Dear colleague,

The largest work that a cyclic drive can draw from a quantum state, its ergotropy, is fixed by the mean energy of the state and by two sorted lists: the eigenvalues of the density matrix and the energy levels. I will derive this formula, find the states that yield no work, bound the result by means of a Gibbs state and reduce it for a qubit. Then I will apply it to a model of your transmon qutrit, charged by Rabi pulses and left to decay, and give you the pulses that extract the maximum.

I use three premises. First, the system has a finite number d ≥ 2 of non-degenerate levels, which I count upward from 0 to n = d − 1:

  H = Σₖ eₖ |k⟩⟨k|,  e₀ < e₁ < … < eₙ.  (1)

The gaps Δₘ = eₘ₊₁ − eₘ, with m from 0 to n − 1, are thus positive. Second, the system is handed to you in a known state ρ, whose eigenvalues I list in decreasing order:

  ρ = Σⱼ rⱼ |ψⱼ⟩⟨ψⱼ|,  r₀ ≥ r₁ ≥ … ≥ rₙ ≥ 0,  Σⱼ rⱼ = 1.  (2)

The |ψⱼ⟩ are orthonormal and need not be energy eigenstates. I write pₖ = ⟨k|ρ|k⟩ for the level populations and E = tr(ρH) = Σₖ pₖeₖ for the mean energy. An environment may have helped to produce ρ, but it is disconnected while work is extracted.

Third, the extraction is done by a prescribed Hermitian drive V(t), continuous and piecewise differentiable, which is added to H during 0 ≤ t ≤ τ. The drive is cyclic, meaning that V(0) = V(τ) = 0: the Hamiltonian returns to H, while the state need not return to ρ. Every such drive is admitted.

Under these premises the state obeys the von Neumann equation

  iħ dρ(t)/dt = [H + V(t), ρ(t)],  ρ(0) = ρ,  (3)

and ends as UρU†, where U is the unitary propagator from 0 to τ. The time derivative of the energy tr[ρ(t)(H + V)] has two terms. The one containing dρ/dt vanishes, because tr([X, ρ]X) = 0 for any X by the cyclic property of the trace. The other is tr[ρ(t) dV/dt], the power that the drive supplies. I count work as positive when the system delivers it. Integrating the power and using V(0) = V(τ) = 0, I find for the delivered work

  W_U = −∫ tr[ρ(t) dV/dt] dt = tr(ρH) − tr(UρU†H),  (4)

where the integral runs from 0 to τ. The drive enters the result through U alone.

Conversely, every unitary U is produced by some admitted drive. By the spectral theorem the unitary exp(iHτ/ħ)U can be written as exp(−iA) with A Hermitian. Take a smooth function f(t) that goes from f(0) = 0 to f(τ) = 1 with zero slope at both ends, and set

  V(t) = ħ (df/dt) exp(−iHt/ħ) A exp(iHt/ħ).  (5)

This drive is cyclic. Differentiation shows that U(t) = exp(−iHt/ħ) exp(−if(t)A) satisfies iħ dU(t)/dt = (H + V)U(t), and it starts at the identity and ends at U. The search over drives is therefore a search over unitaries, and the ergotropy is

  W = E − min tr(UρU†H),  (6)

with the minimum taken over all unitary d × d matrices U.

To find this minimum, I write the final energy as Σₖ p′ₖeₖ, where the final populations follow from (2):

  p′ₖ = ⟨k|UρU†|k⟩ = Σⱼ Dₖⱼ rⱼ,  Dₖⱼ = |⟨k|U|ψⱼ⟩|².  (7)

The entries of D are non-negative. Each row sums to 1 because the vectors U|ψⱼ⟩ form an orthonormal basis, and each column sums to 1 because the |k⟩ do.

Now compare the final population of the lowest m + 1 levels, P′ₘ = p′₀ + … + p′ₘ, with the sum of the largest m + 1 eigenvalues, Rₘ = r₀ + … + rₘ. For fixed m define the weights cⱼ = D₀ⱼ + … + Dₘⱼ. Each weight is part of a column sum, and all of them together make up m + 1 complete rows, so

  P′ₘ = Σⱼ cⱼrⱼ,  0 ≤ cⱼ ≤ 1,  Σⱼ cⱼ = m + 1.  (8)

In the difference Rₘ − P′ₘ the eigenvalue rⱼ has the coefficient 1 − cⱼ for j ≤ m and −cⱼ for j > m. By (8) these coefficients sum to zero, so I may subtract rₘ from every eigenvalue without changing the difference:

  Rₘ − P′ₘ = Σ(j ≤ m) (1 − cⱼ)(rⱼ − rₘ) + Σ(j > m) cⱼ(rₘ − rⱼ) ≥ 0.  (9)

Every factor on the right is non-negative, by (8) and by the ordering in (2). No cyclic drive can therefore put more probability than Rₘ into the lowest m + 1 levels.

To turn this into a statement about energy, I write each level as the top level minus the gaps above it, eₖ = eₙ − (Δₖ + … + Δₙ₋₁). In the mean energy the gap Δₘ is then multiplied by the populations of all levels with k ≤ m, which gives

  Σₖ p′ₖeₖ = eₙ − Σₘ ΔₘP′ₘ.  (10)

The same rearrangement holds for the number E_pas = Σₖ rₖeₖ, with Rₘ in place of P′ₘ. Subtracting the two expressions and using (9), I obtain

  tr(UρU†H) − E_pas = Σₘ Δₘ(Rₘ − P′ₘ) ≥ 0.  (11)

So E_pas is a lower bound on the final energy. It is attained by the unitary that sends the eigenvector with the largest eigenvalue to the ground level, the next one to the first excited level, and so on:

  U_opt = Σₖ |k⟩⟨ψₖ|,  ρ_pas = U_opt ρ U_opt† = Σₖ rₖ |k⟩⟨k|.  (12)

The state ρ_pas has the energy E_pas, and (5) supplies a cyclic drive that produces U_opt. The minimum in (6) is thus E_pas, and the ergotropy is

  W = tr(ρH) − Σₖ rₖeₖ,  (13)

with the rₖ in decreasing and the eₖ in increasing order. For any other drive, the right side of (11) equals W − W_U. Once you know the eigenvalues of ρ, the populations that you measure after a discharge therefore tell you how much work that discharge missed.

I call a state passive if W = 0, that is, if no cyclic drive draws positive work from it. To identify these states, put U equal to the identity in (11) and write Pₘ = p₀ + … + pₘ:

  W = Σₘ Δₘ(Rₘ − Pₘ).  (14)

All gaps are positive and no term is negative, so W = 0 requires Pₘ = Rₘ for every m. Taking differences of successive sums, and using the normalisation for the top level, gives pₖ = rₖ for every k. Next evaluate tr(ρ²) in two bases. In the eigenbasis of ρ it is Σₖ rₖ². In the energy basis it is Σₖ pₖ² plus the sum of |⟨k|ρ|l⟩|² over all k ≠ l. Since pₖ = rₖ, that last sum vanishes, and with it every off-diagonal element. Conversely, a diagonal state whose populations do not increase with energy has pₖ = rₖ, and (13) gives W = 0. A state is thus passive if and only if it commutes with H and p₀ ≥ p₁ ≥ … ≥ pₙ. In particular ρ_pas is passive, so a second drive gains nothing after an optimal first one.

This criterion lets you separate the work held in populations from the work held in coherences. Let p↓ₖ be the populations sorted into decreasing order, and write

  W = W_pop + W_coh,
  W_pop = E − Σₖ p↓ₖeₖ,  W_coh = Σₖ (p↓ₖ − rₖ)eₖ.  (15)

By (13), W_pop is the ergotropy of the state obtained by deleting the off-diagonal elements of ρ, so it is non-negative. It is also the work that you draw from ρ itself with the permutation of levels that sorts the populations. That permutation is one of the unitaries covered by (11), hence W_coh ≥ 0. If W_coh = 0, the permuted state has the energy E_pas, so it is passive and therefore diagonal, and then ρ was diagonal too. A measurement of populations thus gives you the lower bound W_pop, and any non-zero off-diagonal element makes W strictly larger than this bound.

An upper bound follows from the entropy. I use the dimensionless von Neumann entropy S = −tr(ρ ln ρ) = −Σₖ rₖ ln rₖ, with 0 ln 0 = 0. It depends on the eigenvalues alone, so ρ and ρ_pas share it. It is 0 for a pure state, ln d for the maximally mixed state, and strictly between these values otherwise. For comparison I take the Gibbs states of the same Hamiltonian,

  γ = exp(−βH)/Z,  Z = Σₖ exp(−βeₖ),  gₖ = exp(−βeₖ)/Z,  (16)

with β ≥ 0. Here β is a parameter to be fixed by the entropy, and no bath is attached. The populations gₖ do not increase with energy, so each of these states is passive.

Write E_γ = tr(γH). Inserting ln gₖ = −βeₖ − ln Z into the entropy gives S_γ = βE_γ + ln Z. Differentiating the sums gives d(ln Z)/dβ = −E_γ and dE_γ/dβ = −Σₖ gₖ(eₖ − E_γ)². In the derivative of S_γ the two terms E_γ and −E_γ cancel, leaving

  dS_γ/dβ = −β Σₖ gₖ(eₖ − E_γ)².  (17)

For finite β > 0 this is negative, since all gₖ are positive and the levels differ. So S_γ falls strictly and continuously from ln d at β = 0 to 0 as β → ∞, where γ becomes the ground state. For 0 < S < ln d there is consequently a unique β > 0 with S_γ = S, and from here on γ means that state.

Consider the relative entropy of ρ_pas with respect to γ. Both states are diagonal, so it is a sum over levels:

  K = Σₖ rₖ ln(rₖ/gₖ) = −S + βE_pas + ln Z = β(E_pas − E_γ).  (18)

The last step uses S = S_γ = βE_γ + ln Z. For rₖ > 0, the inequality ln y ≥ 1 − 1/y with y = rₖ/gₖ gives rₖ ln(rₖ/gₖ) ≥ rₖ − gₖ, with equality if and only if rₖ = gₖ. For rₖ = 0 the same inequality holds strictly, as 0 > −gₖ. The right sides sum to zero, so K ≥ 0, and K = 0 if and only if the two lists coincide. Defining W_G = tr(ρH) − tr(γH), I obtain from (13) and (18)

  W = W_G − K/β ≤ tr(ρH) − tr(γH).  (19)

This is the Gibbs bound, together with the amount by which W falls short of it. The two extreme entropies obey the bound with equality. For a pure state both ρ_pas and the limiting Gibbs state are the ground state, so W = W_G = E − e₀. For the maximally mixed state β = 0 and γ = ρ, so W = W_G = 0.

Between these extremes, equality requires rₖ = gₖ. This means that all eigenvalues are positive and that every pair of neighbouring levels gives the same value of β:

  ln(r₀/r₁)/Δ₀ = ln(r₁/r₂)/Δ₁ = … = ln(rₙ₋₁/rₙ)/Δₙ₋₁.  (20)

A unitary preserves the whole list of eigenvalues, so no drive can bring a state that violates (20) into γ, although the two have the same entropy. For three levels (20) is one condition. For two levels there is a single gap and no condition remains.

For a qubit with level spacing ħω, I choose the Pauli matrices so that σ_z = |1⟩⟨1| − |0⟩⟨0|, which gives the excited level the eigenvalue +1. With the Bloch vector b, of length |b| ≤ 1,

  H = (ħω/2)σ_z,  ρ = (1 + b·σ)/2.  (21)

The matrix b·σ is traceless and its square is |b|² times the identity, so its eigenvalues are ±|b|. Hence r₀ = (1 + |b|)/2 and r₁ = (1 − |b|)/2. They are paired with e₀ = −ħω/2 and e₁ = +ħω/2, which gives E_pas = −(ħω/2)|b|. The mean energy is (ħω/2)b_z, and (13) becomes

  W = (ħω/2)(|b| + b_z).  (22)

If your convention gives the ground level σ_z = +1, reverse the sign of b_z. The optimal drive turns the Bloch vector onto the negative z axis at constant length. The excited state yields ħω, a pure state on the equator yields ħω/2, and the passive states are those on the negative z axis, the origin included. The Gibbs state with tanh(βħω/2) = |b| has the eigenvalues r₀ and r₁, so for every qubit state W = W_G.

For your transmon I take a model with three levels and the following premises. Its Hamiltonian is

  H = ħω₀ |1⟩⟨1| + ħ(ω₀ + ω₁) |2⟩⟨2|,  ω₁ = ω₀ − η,  (23)

where ω₀ is the angular frequency of the 0–1 transition, ω₁ that of the 1–2 transition, and the anharmonicity η lies between 0 and ω₀. The ground energy is zero. Each Rabi pulse is resonant with one transition, couples that pair of levels and no other, and has the rotating-wave form

  V(t) = (ħΩ(t)/2) [i exp(−iωₖt) |k+1⟩⟨k| − i exp(iωₖt) |k⟩⟨k+1|],  (24)

with k = 0 or 1. The real envelope Ω(t) vanishes at both ends of the pulse, and all phases refer to one clock that runs through the whole sequence. The model has no damping during the pulses; its environment acts during the storage interval between charging and discharging.

I now pass to the interaction picture, replacing ρ by exp(iHt/ħ) ρ exp(−iHt/ħ). This changes neither the eigenvalues nor the populations, so it leaves W unchanged. The oscillating factors in (24) cancel, and the drive becomes Ω(t) times a constant matrix. Its propagator therefore depends on the pulse area θ = ∫Ω dt alone:

  Yₖ(θ) = exp[(θ/2)(|k+1⟩⟨k| − |k⟩⟨k+1|)].  (25)

The matrix in round brackets squares to minus the identity on the driven pair. Summing the exponential series shows that Yₖ(θ) sends |k⟩ to cos(θ/2)|k⟩ + sin(θ/2)|k+1⟩ and |k+1⟩ to cos(θ/2)|k+1⟩ − sin(θ/2)|k⟩. A pulse of area π exchanges the two populations, and a negative area means that you reverse the sign of the envelope.

You charge the qutrit from its ground state with a π pulse on the lower transition, followed by a pulse of area θ, with 0 ≤ θ ≤ π, on the upper one:

  Y₁(θ)Y₀(π)|0⟩ = cos(θ/2)|1⟩ + sin(θ/2)|2⟩.  (26)

With s = sin²(θ/2), the energy put in is E_in = ħω₀ + sħω₁. The state is pure, so at this moment its ergotropy is the whole of E_in.

For the storage interval I postulate a Markovian environment that causes downward jumps and dephasing, described in the interaction picture by the Lindblad equation

  dρ/dt = Σⱼ [LⱼρLⱼ† − (Lⱼ†Lⱼρ + ρLⱼ†Lⱼ)/2].  (27)

Its three operators are L₁ = √Γ |0⟩⟨1|, L₂ = √(2Γ) |1⟩⟨2| and L₃ = √(2κ) (|1⟩⟨1| + 2|2⟩⟨2|), with a decay rate Γ > 0 and a dephasing rate κ ≥ 0. Taking matrix elements, you find that each off-diagonal element ⟨k|ρ|l⟩ decays on its own, at half the sum of the decay rates of its two levels plus κ(k − l)². The coherences involving level 0 start at zero and so stay at zero. The populations and the remaining coherence q = ⟨1|ρ|2⟩ obey

  dp₂/dt = −2Γp₂,  dp₁/dt = 2Γp₂ − Γp₁,
  dq/dt = −(3Γ/2 + κ)q.  (28)

The initial values from (26) are p₂ = s, p₁ = 1 − s and q = (sin θ)/2. Let t_s be the storage time and x = exp(−Γt_s). The equations for p₂ and q integrate directly. The integrating factor exp(Γt) turns the one for p₁ into p₁/x = 1 − s + 2s(1 − x), and normalisation fixes p₀:

  p₂ = sx²,  p₁ = (1 + s)x − 2sx²,  p₀ = (1 − x)(1 − sx),
  q = [(sin θ)/2] exp[−(3Γ/2 + κ)t_s].  (29)

The stored state consists of the single entry p₀ and a real 2 × 2 block with diagonal entries p₁, p₂ and off-diagonal entry q ≥ 0. Its eigenvalues are p₀ and the two roots of (p₁ − λ)(p₂ − λ) = q²:

  λ₊ = (p₁ + p₂ + Λ)/2,  λ₋ = (p₁ + p₂ − Λ)/2,
  Λ = √[(p₁ − p₂)² + 4q²].  (30)

Define an angle φ between 0 and π by cos φ = (p₁ − p₂)/Λ and sin φ = 2q/Λ, with φ = 0 if Λ = 0. Substitution shows that the eigenvector belonging to λ₊ is cos(φ/2)|1⟩ + sin(φ/2)|2⟩, which is Y₁(φ)|1⟩.

You can now discharge the qutrit with at most three pulses. First apply Y₁(−φ). It makes the state diagonal, with populations (p₀, λ₊, λ₋) in the order of the levels. Since it moves the probability λ₊ − p₁ down across the upper gap, it delivers the work ħω₁(λ₊ − p₁) = (ħω₁/2)(Λ + p₂ − p₁). This is the qubit formula (22) for the upper pair, with Λ in place of |b| and p₂ − p₁ in place of b_z.

Next, if λ₊ > p₀, apply Y₀(π). The populations become (λ₊, p₀, λ₋), and you gain ħω₀(λ₊ − p₀). Finally, if λ₋ > p₀ as well, apply Y₁(π), which leaves (λ₊, λ₋, p₀) and gains ħω₁(λ₋ − p₀). In each of the three cases the sequence ends in a diagonal state whose populations do not increase with energy. That state is ρ_pas, so the contributions add up to the ergotropy:

  W = ħω₁(λ₊ − p₁) + ħω₀ max(0, λ₊ − p₀) + ħω₁ max(0, λ₋ − p₀).  (31)

For these stored states your two Rabi tones thus achieve the maximum over all cyclic drives.

The passivity criterion also tells you how long some work remains available. For 0 < θ < π the coherence q in (29) is positive at every finite storage time, so W stays positive. For the full charge θ = π there is no coherence, and the populations are (1 − x)², 2x(1 − x) and x². Then p₁ ≥ p₂ requires x ≤ 2/3, and within that range p₀ ≥ p₁ requires x ≤ 1/3. The fully charged qutrit is therefore passive from t_s = (ln 3)/Γ onward. At that time its populations are 4/9, 4/9 and 1/9, which violate (20). It then has W = 0 although both its energy and W_G are positive.

For the numerical illustration I assume the model parameters ω₀/2π = 5 GHz, η/2π = 250 MHz, 1/Γ = 50 μs and 1/κ = 100 μs. I also assume envelopes that rise and fall as one hump of a squared sine, with a peak value Ω_max/2π = 10 MHz. All the results below belong to this model. I quote energies divided by h = 2πħ, so the excited levels lie at 5 GHz and 9.75 GHz.

Charge with θ = 2π/3, so that s = 3/4. A pulse of duration τ has the area Ω_max τ/2, so the two charging pulses last 100 ns and 66.7 ns. They deposit E_in/h = 8.56 GHz. After a storage time of 20 μs, (29) gives

  p₀ = 0.164,  p₁ = 0.499,  p₂ = 0.337,  q = 0.195.

The remaining energy is E/h = 5.78 GHz, and the environment has taken 2.78 GHz. The eigenvalues (30) fall in the order λ₊ > λ₋ > p₀, so

  r₀ = 0.629,  r₁ = 0.207,  r₂ = 0.164.

Pairing them with the levels gives E_pas/h = 2.63 GHz, and (13) gives

  W/h = 3.15 GHz.

With this ordering you apply all three discharge pulses, the first with φ = 1.18 rad. By (31) they deliver 0.62 GHz, 2.32 GHz and 0.21 GHz in turn. If you leave out the first pulse, the two π pulses just sort the populations, since p₁ > p₂ > p₀. You then collect W_pop/h = 2.50 GHz and lose the coherent part, W_coh/h = 0.65 GHz.

The stored state has the entropy S = 0.914. Solving S_γ = S gives βħω₀ = 0.816, or a temperature 1/(k_B β) = 294 mK, where k_B is the Boltzmann constant. This Gibbs state has the populations 0.608, 0.269 and 0.124 and the energy E_γ/h = 2.55 GHz, so the bound (19) is W_G/h = 3.23 GHz. The bound is not reached, because the two ratios in (20) differ: they correspond to temperatures of 216 mK for the lower transition and 972 mK for the upper one. The relative entropy is K = 0.014, which makes the shortfall K/(βh) = 0.085 GHz.

Your three pulses thus return 54.4 percent of the energy still stored, or 36.7 percent of the energy you put in, and by (13) no cyclic drive applied to this stored state returns more.

The storage time t_s decides how much you can recover, so I plot E, W_G, W and W_pop against it for the same charge θ = 2π/3, with 1/Γ = 50 μs and 1/κ = 100 μs. The ergotropy stays below the Gibbs bound and is nearly gone while much of the energy is still stored. From t_s = 48.8 μs onward the populations no longer increase with energy, so W_pop = 0 and the little work that remains is held in the coherence alone.

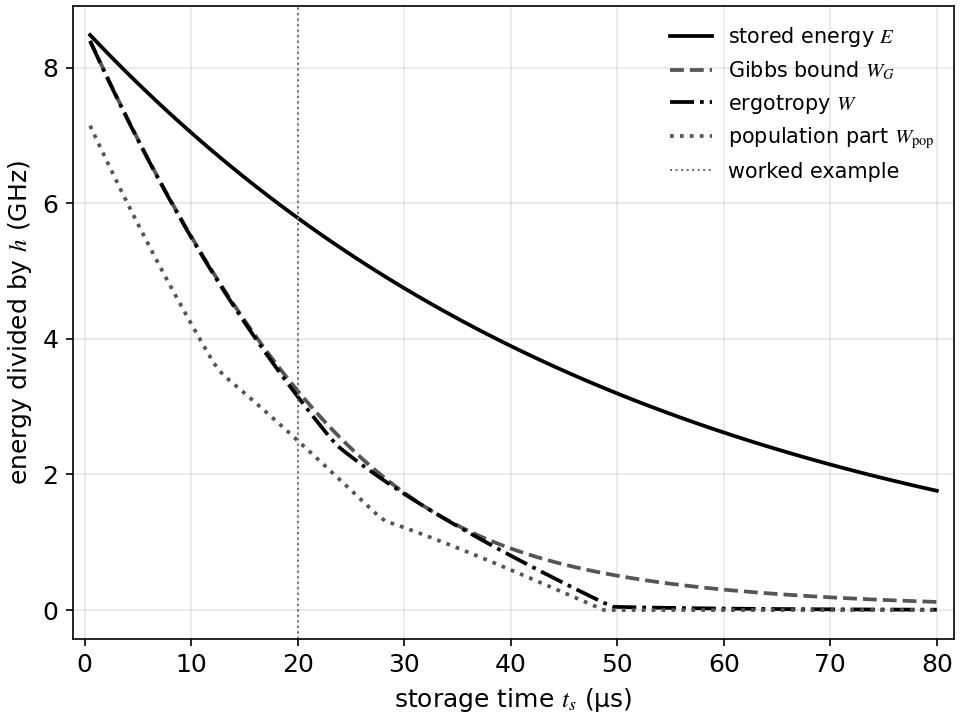

